## Appendix: Butterworth response of a ring-assisted interleaver

### Problem

A model silica-on-silicon interleaver is a Mach–Zehnder interferometer between two 50:50 couplers. Its upper arm carries a ring of length $2\Delta L$, and its lower arm is longer by $\Delta L$. All guides are lossless, with one mode and one polarisation. The data are:

- frequency period of each output: $F$ = 25 GHz
- group index, assumed and constant: $n_g$ = 1.47
- power coupling between bus and ring: $K=8/9$
- additional round-trip phase in the ring: $\pi$

Couplings and the added phase are independent of frequency. Light enters the upper port. At the frequency $\nu_0$ the delay phase $\phi$ is a multiple of $2\pi$.

Find (a) $\Delta L$ and the ring length, (b) both output powers, (c) the full width of the cross-port passband at 0.1 dB loss, with and without the ring, and (d) the bar-port leakage at an offset of 3 GHz from $\nu_0$.

### Solution

**(a) Lengths.** Modulo $2\pi$, the delay phase is $\phi=2\pi n_g\Delta L(\nu-\nu_0)/c$. It advances by $2\pi$ over one period, so

$$\Delta L=\frac{c}{n_gF}.$$

With $c$ = 2.998 × 10⁸ m/s, this gives $\Delta L$ = 8.16 mm and a ring length $2\Delta L$ = 1.63 cm.

**(b) Output powers.** Fields vary as $e^{i\omega t}$, so the delay multiplies the amplitude by $z=e^{-i\phi}$. Each coupler has a real through amplitude and a cross amplitude with factor $-i$. For the ring coupler these are $t=\sqrt{1-K}=1/3$ and $-i\kappa$, with $\kappa^2=K$.

For unit input, let $r$ be the field entering the ring from the coupler and $w=e^{-i\theta}$ the round-trip factor. Then

$$r=-i\kappa+t\,w\,r,\qquad A=t-i\kappa\,w\,r .$$

Eliminating $r$ and using $t^2+\kappa^2=1$ gives

$$A=\frac{t-w}{1-tw}.$$

Here $\theta=2\phi+\pi$, so $w=-z^2$ and

$$A=\frac{t+z^2}{1+tz^2}=\frac{1+3z^2}{3+z^2}.$$

The two 50:50 couplers give the output amplitudes $(A-z)/2$ at the bar port and $-i(A+z)/2$ at the cross port. The numerators are perfect cubes:

$$A\pm z=\frac{(1\pm z)^3}{3+z^2}.$$

Now $|1+z|^2=4\cos^2(\phi/2)$, $|1-z|^2=4\sin^2(\phi/2)$ and

$$|3+z^2|^2=10+6\cos2\phi=16\left[\cos^6(\phi/2)+\sin^6(\phi/2)\right].$$

Hence

$$P_\times=\frac{\cos^6(\phi/2)}{\cos^6(\phi/2)+\sin^6(\phi/2)},\qquad P_==\frac{\sin^6(\phi/2)}{\cos^6(\phi/2)+\sin^6(\phi/2)} .$$

The powers add to one. Shifting $\phi$ by $\pi$ exchanges them, so the channels of the two ports interleave at a spacing of $F/2$ = 12.5 GHz. With $\Omega=\tan(\phi/2)$,

$$P_\times=\frac{1}{1+\Omega^6},$$

which is a third-order Butterworth response in $\Omega$.

**(c) Passband.** A loss of $a$ decibels means $1+\Omega^6=10^{a/10}$. Since $\phi/2=\pi(\nu-\nu_0)/F$, the full width is

$$B=\frac{2F}{\pi}\arctan\left[\left(10^{a/10}-1\right)^{1/6}\right].$$

For $a$ = 0.1, $B$ = 7.81 GHz. Without the ring $A=1$, so $P_\times=\cos^2(\phi/2)=1/(1+\Omega^2)$. The exponent $1/6$ becomes $1/2$, and the width is 2.41 GHz. The ring widens the passband by a factor of 3.24.

Both curves of cross-port power against frequency offset pass through one half at $F/4$ = 6.25 GHz, but the one with the ring is flatter near $\nu_0$ and steeper at the crossing. They are drawn over half a period for $F$ = 25 GHz, with $K=8/9$ for the ring; the response at negative offsets is the mirror image.

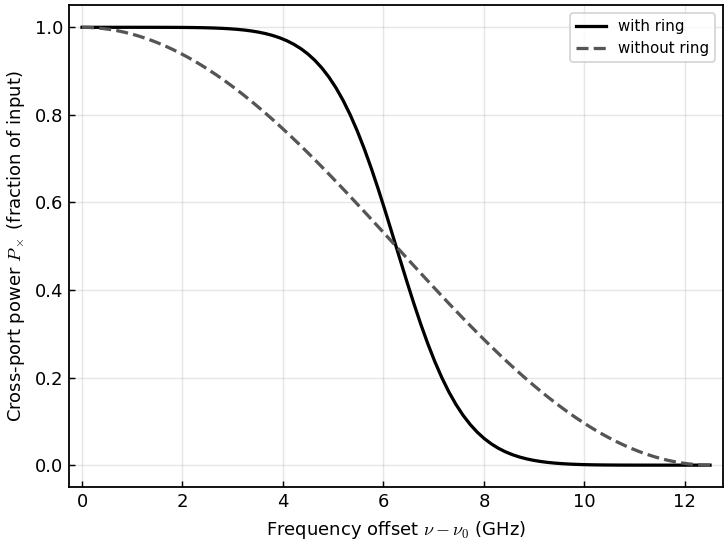

**(d) Leakage.** At the stated offset, $\phi/2$ = 0.377 rad and $\Omega$ = 0.396. The bar port receives

$$P_= =\frac{\Omega^6}{1+\Omega^6},$$

which equals 0.00384 of the input power, or -24.2 dB.